First-order wavefunction and spin-orbital MP2 energy

Second-order Møller–Plesset theory (MP2) corrects a Hartree–Fock determinant by treating the difference between the electron repulsion and its mean field as a perturbation. The first-order wavefunction and the second-order energy then follow from orbital energies and two-electron integrals.

1. Premises and notation

Take N electrons and fixed nuclei with the nonrelativistic Coulomb Hamiltonian. Atomic units are used, with energies in hartree (Eh) and lengths in bohr. The repulsion between nuclei is a constant and is omitted.

The one-electron basis is a finite set of orthonormal spin orbitals φ_p, each a function of position and spin. The reference state Φ₀ is the Slater determinant, or normalized antisymmetrized product, of N of them. The labels i, j denote orbitals occupied in Φ₀. The labels a, b denote empty, or virtual, orbitals, and p, q, m, n run over both kinds. Two premises restrict the reference.

Premise A. Φ₀ is a Hartree–Fock determinant: its energy is stationary under variations of the orbitals within the basis.

Premise B. Φ₀ is an aufbau reference with a gap: every virtual orbital energy, as defined in section 3, lies above every occupied one.

Let h_pq be the matrix of the kinetic energy plus the nuclear attraction. In physicists' notation, with integration over the position and spin of electrons 1 and 2, the repulsion integrals are

⟨pq|mn⟩ = ∫∫ φ_p*(1) φ_q*(2) (1/r₁₂) φ_m(1) φ_n(2) d1 d2,

⟨pq||mn⟩ = ⟨pq|mn⟩ − ⟨pq|nm⟩.   (1)

The two terms of the antisymmetrized integral are called direct and exchange. Interchanging the two electrons, or taking the complex conjugate, gives

⟨pq||mn⟩ = −⟨qp||mn⟩ = −⟨pq||nm⟩ = ⟨mn||pq⟩*.   (2)

The operator c_p† creates an electron in φ_p, and c_p removes one. Two creators anticommute, as do two annihilators, and c_p c_q† + c_q† c_p = δ_pq. The Hamiltonian is

H = Σ_pq h_pq c_p† c_q + ¼ Σ_pqmn ⟨pq||mn⟩ c_p† c_q† c_n c_m.   (3)

Singly and doubly substituted determinants, singles and doubles for short, are defined with the sign convention

Φ_i^a = c_a† c_i Φ₀,   Φ_ij^ab = c_a† c_b† c_j c_i Φ₀.

A double changes sign when i and j, or a and b, are interchanged. The distinct doubles are therefore those with i < j and a < b. Distinct determinants are orthonormal.

2. The Hamiltonian acting on the reference

Apply (3) to Φ₀. An annihilator gives zero unless its orbital is occupied. A creator must then either refill a hole just made or fill a virtual orbital. The one-electron term thus gives

Σ_i h_ii Φ₀ + Σ_ia h_ai Φ_i^a.

In the two-electron term, set m = i and n = j. There are three cases.

First, both creators refill the holes, so that (p, q) is (i, j) or (j, i). By (2) and anticommutation the two choices contribute equally, and their sum is ½ Σ_ij ⟨ij||ij⟩ Φ₀.

Second, one creator refills a hole and the other fills a virtual orbital. Either creator can be the virtual one, and either hole can be refilled. After relabeling, these four contributions are equal and cancel the factor ¼, leaving Σ_ia Σ_j ⟨aj||ij⟩ Φ_i^a.

Third, both creators fill virtual orbitals, which gives ¼ Σ_ijab ⟨ab||ij⟩ Φ_ij^ab.

Adding all terms,

HΦ₀ = E_HF Φ₀ + Σ_ia f_ai Φ_i^a + ¼ Σ_ijab ⟨ab||ij⟩ Φ_ij^ab,   (4)

where the reference energy and the Fock matrix are

E_HF = Σ_i h_ii + ½ Σ_ij ⟨ij||ij⟩,   (5)

f_pq = h_pq + Σ_j ⟨pj||qj⟩.   (6)

Each distinct double occurs four times in the last sum of (4), and its sign changes match those of the integral. Projecting (4) onto single determinants gives the Slater–Condon rules for the reference:

⟨Φ_i^a|H|Φ₀⟩ = f_ai,   ⟨Φ_ij^ab|H|Φ₀⟩ = ⟨ab||ij⟩.

Triple and higher substitutions do not occur in (4), so their matrix elements with Φ₀ vanish.

3. Brillouin's theorem and canonical orbitals

Mix a virtual orbital into an occupied one, φ_i → φ_i + ηφ_a, with a small complex number η. A determinant is linear in each of its orbitals, so Φ₀ becomes Φ₀ + ηΦ_i^a, with squared norm 1 + |η|². By (4) its energy is

E_HF + η* f_ai + η f_ai* + O(|η|²).

Premise A requires the linear terms to vanish for both real and imaginary η. Hence

f_ai = 0 for all i and a.   (7)

This is Brillouin's theorem: H does not couple a Hartree–Fock determinant to its singles. Conversely, (7) implies premise A, because the remaining variations, unitary mixings among the occupied orbitals, multiply Φ₀ by a phase and leave its energy unchanged.

The Hermitian Fock matrix now consists of an occupied block and a virtual block. Unitary mixing within either block preserves the sum over j in (6), so each block can be diagonalized without changing the Fock operator. From here on we use the resulting canonical orbitals, for which

f_pq = ε_p δ_pq.   (8)

The eigenvalues ε_p are the orbital energies.

4. The perturbation equations

The Møller–Plesset partition is

H₀ = Σ_p ε_p c_p† c_p,   V = H − H₀,   H(λ) = H₀ + λV.   (9)

The parameter λ switches on the perturbation, and H(1) = H. Since c_p† c_p counts the electrons in φ_p, every determinant is an eigenstate of H₀, with the sum of its orbital energies as eigenvalue. For the reference this is E⁽⁰⁾ = Σ_i ε_i. For a double,

(E⁽⁰⁾ − H₀) Φ_ij^ab = D_ij^ab Φ_ij^ab,

D_ij^ab = ε_i + ε_j − ε_a − ε_b.   (10)

By premise B each substitution raises the eigenvalue of H₀. Thus E⁽⁰⁾ is its lowest N-electron eigenvalue and is nondegenerate. A nondegenerate eigenvalue of a finite Hermitian matrix H₀ + λV, and its eigenvector, have convergent power series near λ = 0:

E(λ) = E⁽⁰⁾ + λE⁽¹⁾ + λ²E⁽²⁾ + …,

Ψ(λ) = Φ₀ + λΨ⁽¹⁾ + λ²Ψ⁽²⁾ + ….

We fix the scale of Ψ by intermediate normalization, ⟨Φ₀|Ψ(λ)⟩ = 1, which makes every correction orthogonal to Φ₀. Insert the series into H(λ)Ψ = EΨ and collect the terms in λ and in λ²:

(E⁽⁰⁾ − H₀) Ψ⁽¹⁾ = (V − E⁽¹⁾) Φ₀,   (11)

(E⁽⁰⁾ − H₀) Ψ⁽²⁾ = (V − E⁽¹⁾) Ψ⁽¹⁾ − E⁽²⁾ Φ₀.   (12)

Project both equations onto Φ₀. The left sides vanish, because H₀ is Hermitian and H₀Φ₀ = E⁽⁰⁾Φ₀. What remains is

E⁽¹⁾ = ⟨Φ₀|V|Φ₀⟩,   E⁽²⁾ = ⟨Φ₀|V|Ψ⁽¹⁾⟩.   (13)

The first relation gives E⁽⁰⁾ + E⁽¹⁾ = ⟨Φ₀|H|Φ₀⟩ = E_HF. With (5), (6) and (8), it also gives E⁽¹⁾ = −½ Σ_ij ⟨ij||ij⟩. The sum of orbital energies counts the repulsion of each electron pair twice, and first order removes the surplus. Corrections to the Hartree–Fock energy therefore begin at second order.

5. The first-order wavefunction

Since E⁽⁰⁾ + E⁽¹⁾ = E_HF, the right side of (11) equals (H − E_HF)Φ₀. Equation (4) supplies this vector, and (7) removes its singles:

(E⁽⁰⁾ − H₀) Ψ⁽¹⁾ = ¼ Σ_ijab ⟨ab||ij⟩ Φ_ij^ab.   (14)

Expand Ψ⁽¹⁾ in substituted determinants and project (14) onto each of them. The left side gives the coefficient of that determinant times a difference of orbital energies, which is nonzero by premise B. For a single, a triple or a higher substitution the right side gives zero, so the coefficient is zero. Only doubles enter at first order.

For a double with coefficient t_ij^ab, called its amplitude, the projection reads D_ij^ab t_ij^ab = ⟨ab||ij⟩. Therefore

Ψ⁽¹⁾ = ¼ Σ_ijab t_ij^ab Φ_ij^ab,

t_ij^ab = ⟨ab||ij⟩ / (ε_i + ε_j − ε_a − ε_b).   (15)

The amplitudes are antisymmetric in i, j and in a, b. The factor ¼ can thus be dropped if the sum is restricted to i < j and a < b.

6. The second-order energy and its sign

Insert (15) into (13). H₀ has no matrix elements between distinct determinants, so V can be replaced by H. The Slater–Condon rule for doubles and (2) give

⟨Φ₀|V|Φ_ij^ab⟩ = ⟨ab||ij⟩* = ⟨ij||ab⟩.

It follows that

E⁽²⁾ = ¼ Σ_ijab ⟨ij||ab⟩ t_ij^ab

     = ¼ Σ_ijab |⟨ij||ab⟩|² / (ε_i + ε_j − ε_a − ε_b).   (16)

The MP2 energy is defined as the series through second order, evaluated at λ = 1:

E_MP2 = E_HF + E⁽²⁾.

Every numerator in (16) is non-negative, and premise B makes every denominator negative. Hence E⁽²⁾ ≤ 0, with equality if and only if all the integrals ⟨ij||ab⟩ vanish. Equations (15) and (16) hold for real or complex canonical spin orbitals under premises A and B.

7. Frozen core and a single valence pair

Freezing the core means restricting the wavefunction to determinants in which chosen occupied canonical orbitals stay filled. The projector Q onto these determinants commutes with H₀ and leaves Φ₀ unchanged. Repeating sections 4 to 6 with QVQ in place of V leaves E⁽⁰⁾ and E⁽¹⁾ unchanged and deletes from (14) every double with a core hole. In (15) and (16), i and j then run over the valence orbitals. The core still contributes to the sum in (6), and through it to the orbital energies.

Now let both spins share the same real spatial orbitals, and let one doubly occupied orbital v form the valence shell. The one distinct occupied pair is i = v↑, j = v↓. Spin orthogonality makes ⟨ab||ij⟩ vanish unless the two virtual spins are opposite. Write such a pair as a = A↑, b = B↓, where A and B are spatial orbitals. Its exchange term vanishes on spin integration, and its direct term is the spatial integral ⟨AB|vv⟩. Each ordered pair A, B labels one distinct double, so

E⁽²⁾ = Σ_AB ⟨AB|vv⟩² / (2ε_v − ε_A − ε_B).   (17)

8. Numerical illustration: B⁺ with a frozen core in a minimal basis

Take a model of the B⁺ ion of a boron doping plasma, with nuclear charge Z = 5 and four electrons in the reference 1s²2s². Each spatial basis function is u(r)/r times a normalized real spherical harmonic, with

u₁ = 2 ζ₁^(3/2) r exp(−ζ₁r),   u₂ = (2/√3) ζ₂^(5/2) r² exp(−ζ₂r).

The two s functions use u₁ and u₂, and the three p functions x, y, z use u₂. The exponents ζ₁ = 4.7 and ζ₂ = 1.5, in inverse bohr, are assumed, and all results below belong to this model.

The four electrons fill the whole s space. The Fock operator is then spherically symmetric and does not couple s to p, so (7) and premise A hold.

To evaluate the integrals, expand 1/r₁₂ in Legendre polynomials of the angle between the electrons. The coefficient of order k is w_k = r_min^k / r_max^(k+1), where r_min and r_max are the smaller and larger of the two radii. With Greek labels taking the values 1 and 2, define

R_k(μν,κτ) = ∫∫ u_μ(r₁) u_ν(r₁) w_k u_κ(r₂) u_τ(r₂) dr₁ dr₂.

If the orbital product of either electron is spherical, angular integration selects k = 0. If both products are an s function times the same p function, it selects k = 1 with a factor ⅓. For two different p functions this second integral vanishes.

The overlap matrix S of the s functions has unit diagonal and S₁₂ = 0.2633. The square matrix C of occupied orbital coefficients obeys CᵀSC = 1, so CCᵀ = S⁻¹. After the spin sum, (6) becomes

f_μν = h_μν + Σ_κτ (S⁻¹)_κτ [2R₀(μν,κτ) − R₀(μκ,τν)],

ε_2p = h_2p + Σ_κτ (S⁻¹)_κτ [2R₀(22,κτ) − ⅓ R₁(2κ,2τ)].

Here h is the radial operator −½ d²/dr² + l(l+1)/(2r²) − Z/r, with l = 0 for h_μν and l = 1 for h_2p. The s block has f₁₁ = -8.0778 Eh, f₁₂ = -2.2280 Eh and f₂₂ = -1.4038 Eh. The roots of det(f − εS) = 0 are the two s energies, and the full set is

ε_1s = -8.0793 Eh,   ε_2s = -0.8479 Eh,   ε_2p = -0.2032 Eh.

The virtual 2p level lies above both occupied levels, so premise B holds. Equations (5) and (6) give

E_HF = Σ_μν (S⁻¹)_μν (h_μν + f_μν) = -24.1985 Eh.

Freeze the 1s orbital. The valence orbital v is the canonical 2s orbital, whose normalized coefficients on u₁ and u₂ are C₁ = -0.2874 and C₂ = 1.0365. The angular rules give ⟨AB|vv⟩ = K δ_AB, with

K = ⅓ Σ_κτ C_κ C_τ R₁(2κ,2τ) = 0.1129 Eh.

Three doubles contribute, each moving the 2s pair into one of the p orbitals. They share the denominator D = 2(ε_2s − ε_2p) = −1.289 Eh. Equations (15) and (17) give the common amplitude and the energy:

t = K/D = −0.0875,

E⁽²⁾ = 3K²/D = −0.02964 Eh = −0.807 eV,

E_MP2 = -24.2281 Eh.

To check the result, diagonalize H₀ + λQVQ in the 16 determinants that have a filled core and one valence electron of each spin. The repulsion integrals among the p orbitals are ⟨xx|xx⟩ = R₀ + 4R₂/25, ⟨xy|xy⟩ = R₀ − 2R₂/25 and ⟨xx|yy⟩ = 3R₂/25, with all radial arguments (22,22). By section 4, the lowest eigenvalue must satisfy

[E(λ) − E⁽⁰⁾ − λE⁽¹⁾] / λ² → E⁽²⁾ as λ → 0.

At λ = 0.001 this quotient is −0.02966 Eh, within one part in a thousand of E⁽²⁾. At λ = 1 it is the model's frozen-core correlation energy, E(1) − E_HF = −0.06204 Eh, of which the second-order term supplies 48 percent.

The energy beyond first order, E(λ) − E⁽⁰⁾ − λE⁽¹⁾, is plotted against λ together with its second-order approximation λ²E⁽²⁾, for the frozen-core model with Z = 5, ζ₁ = 4.7 and ζ₂ = 1.5. The two curves agree at small λ, but the exact one falls faster as the perturbation grows. At λ = 1 it reaches the correlation energy, −0.06204 Eh, while the parabola reaches only −0.02964 Eh.

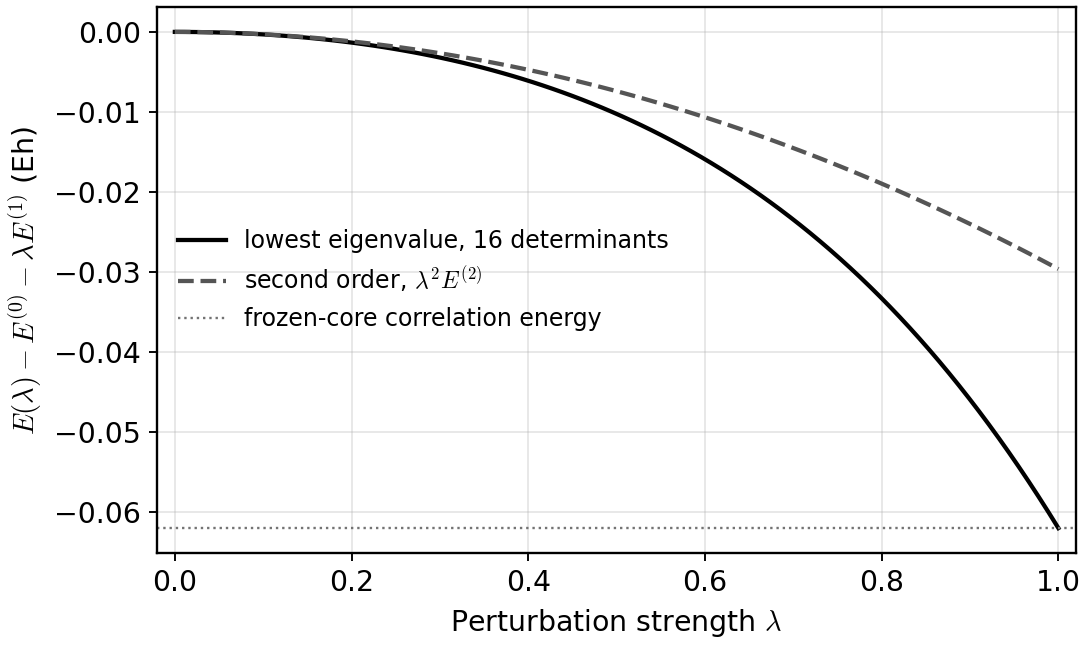

